\section{Ground state of the Lieb--Liniger gas}

\subsection{Model and conventions}

Consider $N$ identical spinless bosons of mass $m$ on a ring of length $L$, with the Hamiltonian
\begin{equation}
H=-\frac{\hbar^2}{2m}\sum_{j=1}^{N}\partial_j^2+g\sum_{j<l}\delta(x_j-x_l),
\qquad \partial_j=\frac{\partial}{\partial x_j}.
\label{eq:H}
\end{equation}
The interaction is repulsive, $g>0$, there is no external potential, and the temperature is zero. We define
\begin{equation}
c=\frac{mg}{\hbar^2},\qquad n=\frac{N}{L},\qquad \gamma=\frac{c}{n}.
\label{eq:defs}
\end{equation}
Both $c$ and the density $n$ are inverse lengths, so $\gamma$ is a pure number. At fixed $g$ it grows as the gas is diluted. The Schr\"odinger equation becomes
\begin{equation}
\Bigl[-\sum_j\partial_j^2+2c\sum_{j<l}\delta(x_j-x_l)\Bigr]\psi=\frac{2mE}{\hbar^2}\,\psi .
\label{eq:schr}
\end{equation}
We shall construct eigenfunctions for finite $N$, identify the ground state among them, and find its energy per particle in the limit $N,L\to\infty$ at fixed $n$. Throughout, $\arctan$ takes values between $-\pi/2$ and $\pi/2$.

\subsection{The interaction as a boundary condition}

A symmetric, periodic wave function is fixed by its values in the sector $x_1<x_2<\dots<x_N<x_1+L$. Inside the sector no two particles meet, and Eq.~\eqref{eq:schr} is the equation of free particles. The interaction acts on the faces of the sector.

For two neighbours put $r=x_{j+1}-x_j$ and $X=(x_j+x_{j+1})/2$, so that $\partial_j^2+\partial_{j+1}^2=2\partial_r^2+\tfrac12\partial_X^2$. The wave function is continuous at $r=0$, and integration of Eq.~\eqref{eq:schr} over a vanishing interval around this point gives
\begin{equation}
-2\bigl[\partial_r\psi(0^+)-\partial_r\psi(0^-)\bigr]+2c\,\psi(0)=0 .
\end{equation}
Bose symmetry makes $\psi$ even in $r$, so the bracket equals $2\partial_r\psi(0^+)$. Since $2\partial_r=\partial_{j+1}-\partial_j$, the contact condition is
\begin{equation}
(\partial_{j+1}-\partial_j)\psi=c\,\psi\qquad\text{at } x_{j+1}=x_j+0 .
\label{eq:contact}
\end{equation}
Carrying the first particle once around the ring and relabelling the coordinates gives the periodicity condition
\begin{equation}
\psi(x_1,x_2,\dots,x_N)=\psi(x_2,\dots,x_N,x_1+L).
\label{eq:period}
\end{equation}
This identity maps the remaining face, $x_N=x_1+L$, onto one of those in Eq.~\eqref{eq:contact}. A solution of the free equation that obeys Eqs.~\eqref{eq:contact} and \eqref{eq:period} is therefore an eigenfunction of $H$.

\subsection{The Bethe ansatz}

Take $N$ distinct real numbers $k_1,\dots,k_N$, called quasi-momenta, and try in the sector
\begin{equation}
\psi=\sum_P A_P\exp\Bigl(i\sum_j k_{P_j}x_j\Bigr),
\label{eq:ansatz}
\end{equation}
where $P$ runs over the $N!$ permutations. Every term solves the free equation with the same energy,
\begin{equation}
E=\frac{\hbar^2}{2m}\sum_j k_j^2 .
\label{eq:E}
\end{equation}

To impose Eq.~\eqref{eq:contact}, pair each $P$, having $P_j=a$ and $P_{j+1}=b$, with the permutation $P'$ in which these two entries are exchanged. At $x_{j+1}=x_j$ the two exponentials coincide. The condition is thus met pair by pair if $i(k_b-k_a)(A_P-A_{P'})=c\,(A_P+A_{P'})$, that is, if
\begin{equation}
\frac{A_{P'}}{A_P}=\frac{k_b-k_a+ic}{k_b-k_a-ic}.
\label{eq:ratio}
\end{equation}
All these relations are solved at once by
\begin{equation}
A_P=\prod_{j<l}\Bigl(1-\frac{ic}{k_{P_l}-k_{P_j}}\Bigr).
\label{eq:amp}
\end{equation}
Indeed, exchanging two adjacent entries reverses the order of that one pair and leaves the order of every other pair unchanged, so a single factor changes, in the ratio \eqref{eq:ratio}. No amplitude vanishes and the exponentials are linearly independent, so $\psi$ is not identically zero.

Now impose Eq.~\eqref{eq:period}. Consider a plane wave in which $x_1$ carries $k_j$. On the left side it comes from a permutation with $j$ in the first place. On the right side it comes from the permutation with $j$ moved to the last place, and it has the extra factor $e^{ik_jL}$. In the ratio of the two amplitudes the factors that do not contain $k_j$ cancel, and equating coefficients gives
\begin{equation}
e^{ik_jL}=\prod_{l\ne j}\frac{k_j-k_l+ic}{k_j-k_l-ic},\qquad j=1,\dots,N .
\label{eq:product}
\end{equation}
Each factor is a pure phase:
\begin{equation}
\frac{q+ic}{q-ic}=-e^{-i\theta(q)},\qquad
\theta(q)=2\arctan\frac{q}{c},\qquad
\theta'(q)=\frac{2c}{c^2+q^2}.
\label{eq:theta}
\end{equation}
The logarithm of Eq.~\eqref{eq:product} yields the Bethe equations,
\begin{equation}
k_jL=2\pi I_j-2\sum_{l=1}^{N}\arctan\frac{k_j-k_l}{c}.
\label{eq:bethe}
\end{equation}
The $N-1$ minus signs have been absorbed into the quantum numbers $I_j$, which are integers for odd $N$ and half-odd integers for even $N$. The term $l=j$ is zero and has been included in the sum.

\subsection{Existence of the roots and choice of the ground state}

Equations \eqref{eq:bethe} state that the function
\begin{equation}
S=\frac{L}{2}\sum_jk_j^2-2\pi\sum_jI_jk_j+\frac12\sum_{j,l}\int_0^{k_j-k_l}\theta(q)\,dq
\end{equation}
is stationary. Its last term is nonnegative, so $S$ tends to infinity in every direction and has a minimum. For any nonzero real vector $(\xi_1,\dots,\xi_N)$,
\begin{equation}
\sum_{j,l}\xi_j\frac{\partial^2S}{\partial k_j\partial k_l}\xi_l
=L\sum_j\xi_j^2+\frac12\sum_{j,l}\theta'(k_j-k_l)(\xi_j-\xi_l)^2>0 .
\end{equation}
Hence $S$ is strictly convex, and each set $\{I_j\}$ has one and only one real solution. By the implicit function theorem this solution varies smoothly with $c$. In terms of the counting function
\begin{equation}
y(k)=k+\frac1L\sum_l\theta(k-k_l)
\label{eq:count}
\end{equation}
the Bethe equations read $y(k_j)=2\pi I_j/L$. Because $y$ is strictly increasing, a choice $I_1<I_2<\dots<I_N$ gives $k_1<k_2<\dots<k_N$. The roots are then distinct, as the ansatz required.

To find the set that belongs to the ground state, let $c\to\infty$ at fixed $N$ and $L$. The roots stay bounded because $|\theta|<\pi$, so every phase $\theta(k_j-k_l)$ tends to zero and $k_j\to2\pi I_j/L$. In the same limit Eq.~\eqref{eq:contact} requires $\psi$ to vanish at contact. Continued antisymmetrically out of the sector, such a function is a wave function of free fermions. A particle that goes around the ring passes $N-1$ others, so these fermions are periodic for odd $N$ and antiperiodic for even $N$. Their wave numbers are $2\pi I/L$, with $I$ of the same kind as in Eq.~\eqref{eq:bethe}. Their lowest level is nondegenerate and has the $N$ values of $I$ nearest to zero:
\begin{equation}
I_j=j-\frac{N+1}{2},\qquad j=1,\dots,N .
\label{eq:I}
\end{equation}

Two general theorems carry this identification to finite $c$. By the min--max principle and the monotone convergence of quadratic forms, the discrete levels of $H$ on a finite ring, taken in ascending order, are continuous in $c$ and tend to those of the impenetrable problem. By the Perron--Frobenius theorem for Schr\"odinger operators, the ground state is nondegenerate at every finite $c$. The Bethe level with the numbers \eqref{eq:I} tends to the lowest level of the impenetrable problem, so it is the lowest level for large $c$. Being continuous, it could cease to be the lowest only by passing through a degeneracy of the ground state, which is excluded. Equation \eqref{eq:I} therefore gives the ground state for all $c>0$. Since $I_{N+1-j}=-I_j$, uniqueness of the solution implies $k_{N+1-j}=-k_j$.

\subsection{Thermodynamic limit}

Let $N,L\to\infty$ at fixed $n$ and $c$. We take as a premise that the roots then fill an interval $[-K,K]$ with a continuous density, $L\rho(k)\,dk$ being the number of roots in $dk$. Sums $L^{-1}\sum_l$ of bounded, piecewise continuous functions become integrals with weight $\rho$.

The numbers \eqref{eq:I} are consecutive, so $y$ rises by $2\pi/L$ from one root to the next. The number of roots in $dk$ is thus $L\,y'(k)\,dk/2\pi$, which means $2\pi\rho=y'$. Differentiating Eq.~\eqref{eq:count} gives a Fredholm equation of the second kind,
\begin{equation}
2\pi\rho(k)=1+\int_{-K}^{K}\frac{2c\,\rho(k')}{c^2+(k-k')^2}\,dk' .
\label{eq:fredholm}
\end{equation}
The density and the energy \eqref{eq:E} are
\begin{equation}
n=\int_{-K}^{K}\rho(k)\,dk,\qquad
\frac{E}{L}=\frac{\hbar^2}{2m}\int_{-K}^{K}k^2\rho(k)\,dk .
\label{eq:nE}
\end{equation}

The scale $K$ is removed by writing $k=Ku$, $c=K\lambda$ and $\rho(k)=f(u)$:
\begin{equation}
f(u)=\frac1{2\pi}+\frac1\pi\int_{-1}^{1}\frac{\lambda\,f(v)}{\lambda^2+(u-v)^2}\,dv .
\label{eq:scaled}
\end{equation}
With the moments $F_p=\int_{-1}^1u^pf(u)\,du$, Eqs.~\eqref{eq:nE} become $n=KF_0$ and $E/L=\hbar^2K^3F_2/2m$. Eliminating $K$ gives the central result,
\begin{equation}
\frac{E}{N}=\frac{\hbar^2n^2}{2m}\,e(\gamma),\qquad
e=\frac{F_2}{F_0^3},\qquad
\gamma=\frac{\lambda}{F_0}.
\label{eq:result}
\end{equation}

It remains to show that this parametric form defines one function $e(\gamma)$. The kernel of Eq.~\eqref{eq:scaled} is positive, and its integral over $v$ is largest at $u=0$, where it equals
\begin{equation}
\kappa=\frac2\pi\arctan\frac1\lambda<1 .
\end{equation}
The integral operator is therefore a contraction on continuous functions. Iteration converges to the unique solution, which is even and obeys $1\le2\pi f\le1/(1-\kappa)$. Integrating these bounds and using $1-\kappa=(2/\pi)\arctan\lambda$, we obtain
\begin{equation}
2\lambda\arctan\lambda\le\gamma\le\pi\lambda .
\label{eq:bounds}
\end{equation}
Thus $\gamma$ runs from zero to infinity with $\lambda$. Moreover, at fixed $c$ each term of the iteration series of Eq.~\eqref{eq:fredholm} is positive and does not decrease when $K$ grows. Hence $n$ increases strictly with $K$, and $\gamma=c/n$ increases strictly with $\lambda=c/K$. Each $\gamma$ belongs to one $\lambda$, and $e$ depends on $\gamma$ alone.

\subsection{Strong coupling}

By Eq.~\eqref{eq:bounds}, large $\gamma$ means large $\lambda$, and the two are of the same order. For $\lambda>2$ the kernel has a uniformly convergent expansion on the whole interval,
\begin{equation}
\frac{2\lambda}{\lambda^2+(u-v)^2}=\frac2\lambda-\frac{2(u-v)^2}{\lambda^3}+O(\lambda^{-5}).
\end{equation}
Insert it into Eq.~\eqref{eq:scaled}. The term linear in $v$ drops out because $f$ is even, and
\begin{equation}
2\pi f(u)=1+\frac{2F_0}{\lambda}-\frac{2(u^2F_0+F_2)}{\lambda^3}+O(\lambda^{-5}).
\end{equation}
This shows that $f$ is constant up to terms of order $\lambda^{-3}$, so $F_2$ may be replaced by $F_0/3$ on the right within the stated error. With $F_0=\lambda/\gamma$,
\begin{equation}
2\pi f(u)=a-\epsilon\Bigl(u^2+\frac13\Bigr)+O(\gamma^{-5}),\qquad
a=1+\frac2\gamma,\qquad \epsilon=\frac{2}{\gamma\lambda^2}.
\end{equation}
To the same accuracy the moments are
\begin{equation}
\pi F_0=a-\frac23\,\epsilon,\qquad \pi F_2=\frac a3-\frac{14}{45}\,\epsilon .
\end{equation}
Since $\epsilon$ is of order $\gamma^{-3}$, it suffices to keep its first power in Eq.~\eqref{eq:result}:
\begin{equation}
e=\frac{\pi^2}{3a^2}\Bigl[1+\Bigl(2-\frac{14}{15}\Bigr)\frac{\epsilon}{a}+O(\gamma^{-5})\Bigr].
\end{equation}
The relation $\lambda=\gamma F_0$ gives $\lambda=(\gamma+2)/\pi+O(\gamma^{-2})$, and so $\epsilon/a=2\pi^2/(\gamma+2)^3+O(\gamma^{-6})$. Therefore
\begin{equation}
e=\frac{\pi^2}{3}\Bigl(\frac{\gamma}{\gamma+2}\Bigr)^2
\Bigl[1+\frac{32\pi^2}{15(\gamma+2)^3}+O(\gamma^{-5})\Bigr].
\label{eq:strongfull}
\end{equation}
In powers of $1/\gamma$ this is
\begin{equation}
e=\frac{\pi^2}{3}\Bigl[1-\frac4\gamma+\frac{12}{\gamma^2}+O(\gamma^{-3})\Bigr],
\label{eq:strong}
\end{equation}
where the next term in the bracket is $-32(1-\pi^2/15)/\gamma^3$. At $\gamma=\infty$ we have $\rho=1/2\pi$, $K=\pi n$ and $e=\pi^2/3$. This is the filled Fermi sea of the free fermions met above, the Tonks--Girardeau limit.

The energy can be divided into its kinetic and interaction parts. By the Hellmann--Feynman theorem the mean interaction energy is $E_{\rm int}=g\,\partial E/\partial g$, taken at fixed $N$ and $L$. The kernel, and with it $F_0$ and $F_2$, is analytic in $1/\lambda$ near zero, and the relation $1/\gamma=F_0/\lambda$ can be inverted there because $F_0\to1/\pi$. Hence $e$ is analytic in $1/\gamma$ near zero, and Eq.~\eqref{eq:strongfull} may be differentiated term by term:
\begin{equation}
\frac{E_{\rm int}}{E}=\frac{\gamma}{e}\frac{de}{d\gamma}=\frac{4}{\gamma+2}+O(\gamma^{-3}).
\label{eq:share}
\end{equation}
As the repulsion becomes infinite, the interaction energy vanishes and the whole energy is kinetic.

\subsection{Weak coupling}

For $\lambda\to0$ the kernel of Eq.~\eqref{eq:scaled} tends to a delta function and $\kappa\to1$, so the expansion just used is not available. We return to the Bethe equations and use, for $q\ne0$,
\begin{equation}
\theta(q)=\pi\,\mathrm{sgn}\,q-2\arctan\frac cq .
\end{equation}
For the ordered roots of the ground state, $\sum_{l\ne j}\mathrm{sgn}(k_j-k_l)=(j-1)-(N-j)=2I_j$. The sign terms thus cancel the quantum numbers in Eq.~\eqref{eq:bethe} and leave
\begin{equation}
k_jL=2\sum_{l\ne j}\arctan\frac{c}{k_j-k_l}.
\label{eq:dual}
\end{equation}
The summand is bounded, so in the thermodynamic limit and in scaled variables
\begin{equation}
u=2\int_{-1}^1\arctan\Bigl(\frac{\lambda}{u-v}\Bigr)f(v)\,dv .
\label{eq:dualcont}
\end{equation}

Multiply this equation by $uf(u)$ and integrate. The arctangent is odd under the exchange of $u$ and $v$, so the factor $2u$ in the double integral may be replaced by $u-v$:
\begin{equation}
F_2=\int_{-1}^1\!\int_{-1}^1(u-v)\arctan\Bigl(\frac{\lambda}{u-v}\Bigr)f(u)f(v)\,du\,dv .
\label{eq:sumrule}
\end{equation}
Write the new kernel as $\lambda[1-\chi((u-v)/\lambda)]$, with
\begin{equation}
\chi(s)=1-s\arctan\frac1s .
\end{equation}
The function $\chi$ is even, and it is positive because $|\arctan z|<|z|$ for $z\ne0$. Its integral is
\begin{equation}
\int_{-\infty}^{\infty}\chi(s)\,ds
=\Bigl[s+\arctan s-s^2\arctan\frac1s\Bigr]_{0}^{\infty}=\frac\pi2 .
\label{eq:chi}
\end{equation}
The constant part of the kernel contributes $\lambda F_0^2$ to $F_2$. Dividing Eq.~\eqref{eq:sumrule} by $F_0^3$ and setting $\phi_\lambda=\lambda f$, we find
\begin{equation}
e=\gamma-\frac{J}{F_0^3},\qquad
J=\int_{-1}^1\!\int_{-1}^1\frac1\lambda\,\chi\Bigl(\frac{u-v}{\lambda}\Bigr)\phi_\lambda(u)\phi_\lambda(v)\,du\,dv .
\label{eq:eJ}
\end{equation}
This identity holds at every coupling, and $J>0$ shows that $e<\gamma$. It also separates the leading term $\gamma$, so the first correction follows from the leading form of $f$.

We take as a premise that $\phi_\lambda$ converges in the mean square to a function $\phi$ as $\lambda\to0$. Equation \eqref{eq:dualcont} is a convolution of $\phi_\lambda$ with $\lambda^{-1}\arctan(\lambda/u)$. The derivative of $\arctan(\lambda/u)$ is $\pi\delta(u)-\lambda/(\lambda^2+u^2)$, from which
\begin{equation}
\int_{-\infty}^{\infty}\frac1\lambda\arctan\Bigl(\frac\lambda u\Bigr)e^{-ipu}\,du
=-i\pi\,\frac{1-e^{-\lambda|p|}}{\lambda p}.
\end{equation}
This transform is bounded in modulus by $\pi$ and tends to $-i\pi\,\mathrm{sgn}\,p$, the transform of the principal value $\mathrm{P}(1/u)$. By Plancherel's theorem and dominated convergence we may pass to the limit in Eq.~\eqref{eq:dualcont}:
\begin{equation}
u=2\,\mathrm{P}\!\int_{-1}^1\frac{\phi(v)}{u-v}\,dv,\qquad |u|<1 .
\label{eq:hilbert}
\end{equation}
The finite Hilbert transform $\mathrm{P}\int_{-1}^1\sqrt{1-v^2}\,(u-v)^{-1}dv=\pi u$ supplies a solution. By Tricomi's inversion theorem, any other square-integrable solution could differ from it only by a multiple of $(1-u^2)^{-1/2}$, and that function is not square integrable. The limit is therefore the semicircle
\begin{equation}
\phi(u)=\frac{\sqrt{1-u^2}}{2\pi},\qquad
\int_{-1}^1\phi\,du=\frac14,\qquad
\int_{-1}^1\phi^2\,du=\frac1{3\pi^2}.
\label{eq:semi}
\end{equation}

The first integral gives $\lambda F_0\to1/4$. Since $F_0^{-2}=\gamma/(\lambda F_0)$, it follows that $F_0^{-3}=8\gamma^{3/2}[1+o(1)]$. In $J$ the kernel $\lambda^{-1}\chi((u-v)/\lambda)$ is positive, has a width of order $\lambda$ and has the total weight \eqref{eq:chi}. On square-integrable functions it tends to $(\pi/2)\,\delta(u-v)$, so that
\begin{equation}
J\to\frac\pi2\int_{-1}^1\phi^2\,du=\frac1{6\pi}.
\end{equation}
Equation \eqref{eq:eJ} now gives
\begin{equation}
e=\gamma-\frac{4}{3\pi}\,\gamma^{3/2}+o(\gamma^{3/2}).
\label{eq:weak}
\end{equation}
The first term corresponds to $E/N=gn/2$, which is the expectation value of $H/N$ in the constant wave function for large $N$. The second is the energy gained by correlating the particles.

Equations \eqref{eq:bethe} and \eqref{eq:I} hold for the Hamiltonian \eqref{eq:H} with $g>0$ at any $N$ and $L$. Equations \eqref{eq:result} and \eqref{eq:strong} use in addition the thermodynamic limit with a continuous density of roots. Equation \eqref{eq:weak} uses also the mean-square convergence of $\phi_\lambda$, with $\gamma\to0$ taken after the thermodynamic limit.

\subsection{Numerical illustration: caesium atoms in a tube}

Model a long tube of $^{133}$Cs atoms, of mass $132.905$~amu, as a uniform gas described by Eq.~\eqref{eq:H}, with the transverse motion frozen. The density is assumed to be $n=2~\mu\mathrm{m}^{-1}$. The coupling is a free parameter of the model. We set it through the assumed values $\lambda=0.25$, 0.5, 1, 3, 10, 30 and 100, one assumed value for each row of the table below. The energies obtained are those of this model. Its energy scale is
\begin{equation}
\frac{\hbar^2n^2}{2mk_B}=7.30~\mathrm{nK},
\end{equation}
where $k_B$ is Boltzmann's constant, and its Tonks--Girardeau energy is $E/Nk_B=24.02$~nK.

To solve Eq.~\eqref{eq:scaled}, fold it onto $0<u<1$, substitute $u=\tanh(\sinh t)$, and apply the midpoint rule in $t$ with step $\tau=0.125$. The nodes and weights, for $j=0,\dots,23$, are
\begin{equation}
t_j=\Bigl(j+\frac12\Bigr)\tau,\qquad u_j=\tanh(\sinh t_j),\qquad
w_j=\frac{\tau\cosh t_j}{\cosh^2(\sinh t_j)} .
\end{equation}
The integral equation becomes the linear system
\begin{equation}
f_j-\frac\lambda\pi\sum_l w_l\Bigl[\frac1{\lambda^2+(u_j-u_l)^2}+\frac1{\lambda^2+(u_j+u_l)^2}\Bigr]f_l=\frac1{2\pi},
\end{equation}
and $F_p=2\sum_jw_ju_j^pf_j$ for $p=0,2$. Equation \eqref{eq:result} then gives $\gamma$, $e$ and $E/N$, and Eq.~\eqref{eq:defs} gives $g=\hbar^2n\gamma/m$. The columns headed ``weak'' and ``strong'' contain the terms written out in Eqs.~\eqref{eq:weak} and \eqref{eq:strong}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\lambda$ (assumed) & $\gamma$ & $g/k_B$ (nK\,$\mu$m) & $e$ & weak & strong & $E/Nk_B$ (nK)\\
\hline
0.25 & 0.180 & 1.3 & 0.1500 & 0.1479 & -- & 1.10\\
0.5 & 0.586 & 4.3 & 0.4177 & 0.3957 & -- & 3.05\\
1 & 1.73 & 12.6 & 0.9508 & 0.7635 & -- & 6.94\\
3 & 7.55 & 55.1 & 2.102 & -- & 2.240 & 15.34\\
10 & 29.4 & 214.8 & 2.886 & -- & 2.888 & 21.07\\
30 & 92.2 & 673.4 & 3.152 & -- & 3.152 & 23.01\\
100 & 312 & 2278.7 & 3.248 & -- & 3.248 & 23.71\\
\hline
\end{tabular}
\end{center}

At $\gamma=0.180$ the weak-coupling formula lies 1.4\% below the numerical solution, and at $\gamma=29.4$ the strong-coupling formula lies 0.065\% above it. In the most strongly coupled tube, with $\gamma=312$, the energy per particle is $E/Nk_B=23.71$~nK, which is 1.3\% below the Tonks--Girardeau value. By Eq.~\eqref{eq:share} the interaction accounts for 1.3\% of this energy, and the rest is kinetic.

A plateau at the Tonks--Girardeau value $\pi^2/3$ ends the rise of $e$ with $\gamma$ in the figure, which compares the numerical values of the table with the terms written out in Eqs.~\eqref{eq:weak} and \eqref{eq:strongfull}. The weak-coupling curve, cut off at zero where the formula turns negative, follows the points at small $\gamma$ but is well below them by $\gamma=1.73$. The strong-coupling curve, here not expanded in powers of $1/\gamma$, is still close to the point at that coupling and passes through those from $\gamma=7.55$ upward.

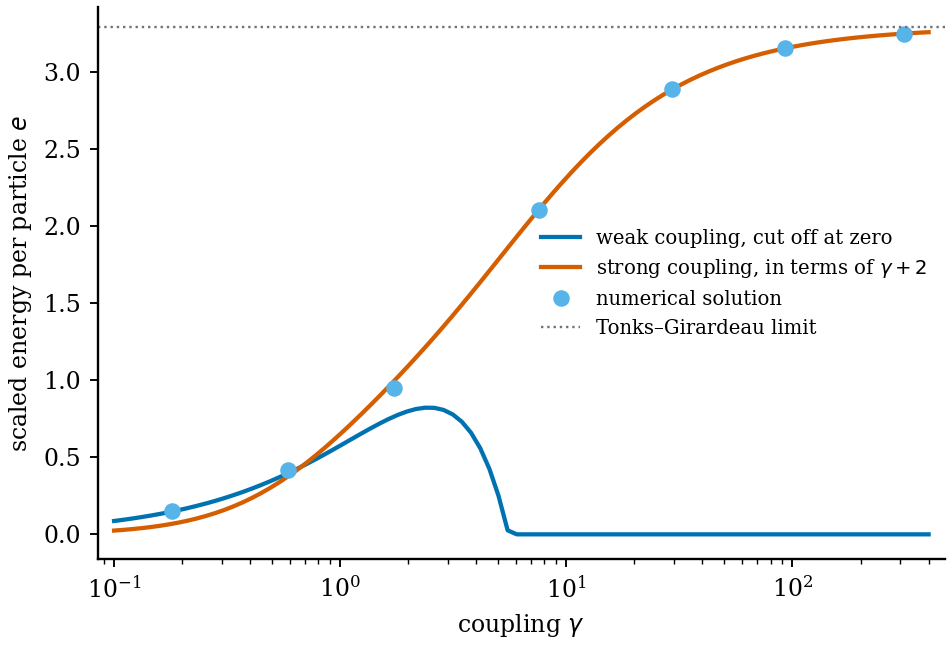

